\section*{Perimeter law for surface scattering in wide wires}

The walls of a wide convex wire add a resistivity proportional to its perimeter $P$ divided by its cross-sectional area $A$. We obtain this dependence from a model with four electron streams, then fix the coefficient by averaging over all directions.

\subsection*{Premises}

A straight, uniform wire carries current along $z$. Its electrons form a degenerate gas with a spherical Fermi surface. They obey the Boltzmann equation, linearised in the field, with one relaxation time. The bulk mean free path is $\lambda$ and the bulk resistivity is $\rho_0$. A wall reflects an electron specularly with constant probability $p$, where $0\le p<1$, and otherwise re-emits it diffusely, without drift.

Let $g$ be the field-induced change of the distribution function divided by its bulk value. For an electron moving at angle $\theta$ to the axis, let $s$ measure distance along its path projected onto the cross-section. The Boltzmann equation and the wall condition read
\begin{equation}
\ell\,\frac{dg}{ds}=1-g,\qquad \ell=\lambda\sin\theta,\qquad g_{\rm leaving}=p\,g_{\rm arriving}.
\label{eq:boltz}
\end{equation}
The bulk change and the axial velocity are each proportional to $\cos\theta$, so the fractional loss of conductivity is
\begin{equation}
\Delta\equiv1-\frac{\rho_0}{\rho}
=\frac{\langle(1-g)\cos^2\theta\rangle}{\langle\cos^2\theta\rangle},
\label{eq:loss}
\end{equation}
where the brackets average over the cross-section and over directions.

\subsection*{Four streams in a rectangle}

Take a rectangle of width $w$ and height $h$. Keep one value of $\ell$ and four equally weighted projected directions, each heading straight at one wall. Specular reflection turns each stream into its opposite, so the model separates into two pairs.

Consider a pair crossing a chord of length $L$, equal to $w$ or $h$. Its two streams are mirror images, so the wall condition becomes $g(0)=p\,g(L)$. Equation~(\ref{eq:boltz}) then gives
\begin{equation}
g(s)=1-\frac{(1-p)\,e^{-s/\ell}}{1-p\eta},\qquad \eta=e^{-L/\ell}.
\end{equation}
The mean of $1-g$ along the chord is
\begin{equation}
F(L)=(1-p)\,\frac{\ell}{L}\,\frac{1-\eta}{1-p\eta},
\label{eq:chord}
\end{equation}
and the model's closed-form solution is
\begin{equation}
\Delta_4=\frac{F(w)+F(h)}{2}.
\label{eq:four}
\end{equation}
The last fraction in Eq.~(\ref{eq:chord}) falls short of one by $(1-p)\eta/(1-p\eta)$, which is at most $\eta$. For $w,h\gg\ell$, therefore,
\begin{equation}
\Delta_4\simeq\frac{(1-p)\ell}{2}\left(\frac1w+\frac1h\right)
=\frac{(1-p)\ell}{4}\,\frac{P}{A}.
\label{eq:fourwide}
\end{equation}
This is a perimeter law: the wire conducts as if it had lost a layer of thickness $(1-p)\ell/4$ along every wall.

\subsection*{Any convex section, all directions}

By Eq.~(\ref{eq:boltz}), the integral of $1-g$ along any chord is $\ell\,[1-g(0)]\,(1-e^{-L/\ell})$. Enlarge the section at fixed shape and fixed $p$. Each chord and the one preceding it become long, so electrons arrive at the wall with $g\to1$ and leave with $g(0)\to p$. The chord integral tends to $(1-p)\ell$. It is bounded by $\ell$, so dominated convergence lets us take this limit inside the averages.

In a convex section, the chords of one direction fill a strip whose width $b$ is that of the section's shadow. The projected boundary covers this shadow twice, and the absolute cosine of a projection angle averages to $2/\pi$. The mean width is thus $\bar b=P/\pi$, which is Cauchy's formula. With the weight of Eq.~(\ref{eq:loss}), the mean projected free path is
\begin{equation}
\bar\ell=\frac32\int_0^\pi(\lambda\sin\theta)\cos^2\theta\,\sin\theta\,d\theta=\frac{3\pi}{16}\lambda .
\end{equation}
The leading loss is $\Delta_1=(1-p)\,\bar\ell\,\bar b/A$. Since $\rho/\rho_0=1/(1-\Delta)$, to first order in $\lambda P/A$
\begin{equation}
\frac{\rho}{\rho_0}\simeq1+\Delta_1=1+\frac{3}{16}(1-p)\,\lambda\,\frac{P}{A}.
\label{eq:law}
\end{equation}
Under the stated premises, this holds for a convex section much wider than $\lambda$ in every direction. A rectangle and a circle of diameter $d$ give
\begin{equation}
\Delta_1^{\rm rect}=\frac38(1-p)\lambda\left(\frac1w+\frac1h\right),\qquad
\Delta_1^{\rm round}=\frac34(1-p)\frac{\lambda}{d}.
\end{equation}
The single choice $\ell=3\lambda/4$ makes Eq.~(\ref{eq:fourwide}) equal to $\Delta_1^{\rm rect}$ for every $w$, $h$ and $p$.

\subsection*{A round wire in numbers}

In a circle, a chord meeting the wall at angle $\psi$ has length $d\sin\psi$. Specular reflection preserves this length, so Eq.~(\ref{eq:chord}) applies to every chord. Chords in $d\psi$ occupy the area fraction $(4/\pi)\sin^2\psi\,d\psi$, with $0<\psi<\pi/2$. For any diameter, Eq.~(\ref{eq:loss}) becomes
\begin{equation}
\Delta_{\rm round}=\frac{12(1-p)\lambda}{\pi d}\int_0^{\pi/2}\!\!\int_0^{\pi/2}
\cos^2\theta\,\sin^2\theta\,\sin\psi\,\frac{1-\eta}{1-p\eta}\,d\psi\,d\theta,
\label{eq:round}
\end{equation}
with $\eta=\exp[-d\sin\psi/(\lambda\sin\theta)]$.

Take $d=500$~nm and a model metal with an assumed $\lambda=50$~nm and three assumed values of $p$. A square of side $d$ has the same $P/A=4/d$, so we evaluate Eq.~(\ref{eq:four}) for that square, with $\ell=37.5$~nm.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ & $\Delta_1$ (\%) & $\Delta_4$ (\%) & $\Delta_{\rm round}$ (\%) & $\rho/\rho_0$, Eq.~(\ref{eq:law}) & $\rho/\rho_0$, Eq.~(\ref{eq:round}) \\
\hline
0 & 7.500 & 7.500 & 7.462 & 1.0750 & 1.0806 \\
0.5 & 3.750 & 3.750 & 3.739 & 1.0375 & 1.0388 \\
0.8 & 1.500 & 1.500 & 1.498 & 1.0150 & 1.0152 \\
\hline
\end{tabular}
\end{center}

The four-stream loss differs from $\Delta_1$ by at most the fraction $e^{-d/\ell}$, here 1.6 parts per million. The round-wire loss lies below $\Delta_1$ by less than one part in a hundred in all three rows.

The loss of conductivity of a square wire is plotted against its side $d$ for the three values of $p$, with $\lambda=50$~nm and $\ell=37.5$~nm held fixed. Once $d$ exceeds a few mean free paths, the four-stream loss $\Delta_4$ merges with the perimeter law $\Delta_1$, which falls as $1/d$. In narrower wires $\Delta_1$ grows without bound, whereas $\Delta_4$ bends away below it and never exceeds a complete loss of conductivity.

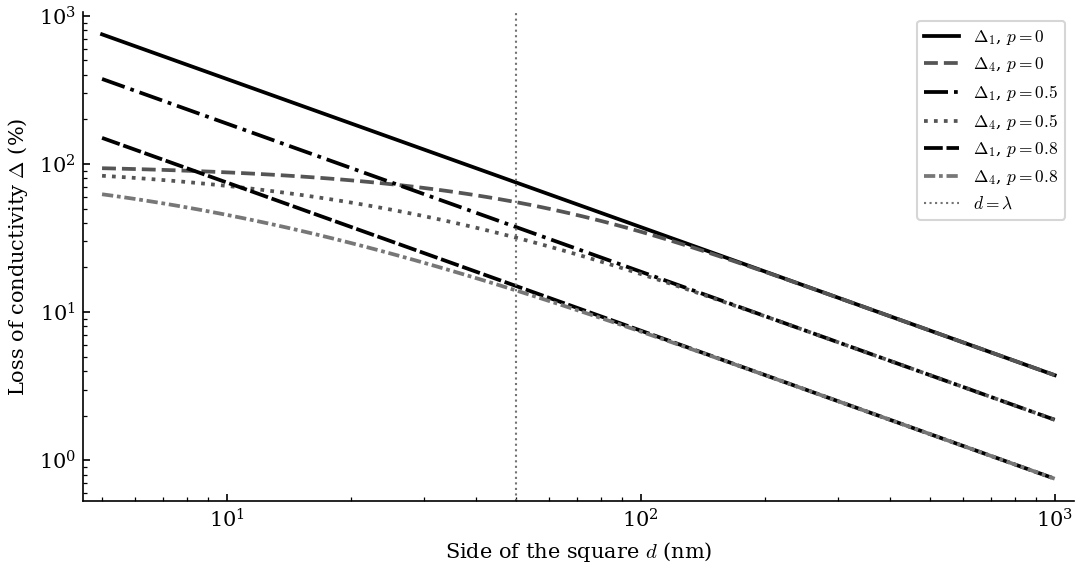

For diffuse walls the resistivity of the round wire rises by 8.06\%, against 7.50\% from Eq.~(\ref{eq:law}). This gap comes mainly from linearising $1/(1-\Delta)$: keeping $1/(1-\Delta_1)$ gives a rise of 8.11\%.

At equal area, $\lambda$ and $p$, a rectangle of aspect ratio $r$ has $(1+r)/\sqrt{\pi r}$ times the perimeter of the circle, and hence that multiple of its first-order resistivity increase. The factor is 1.13 for a square and 1.20 for a line twice as tall as it is wide.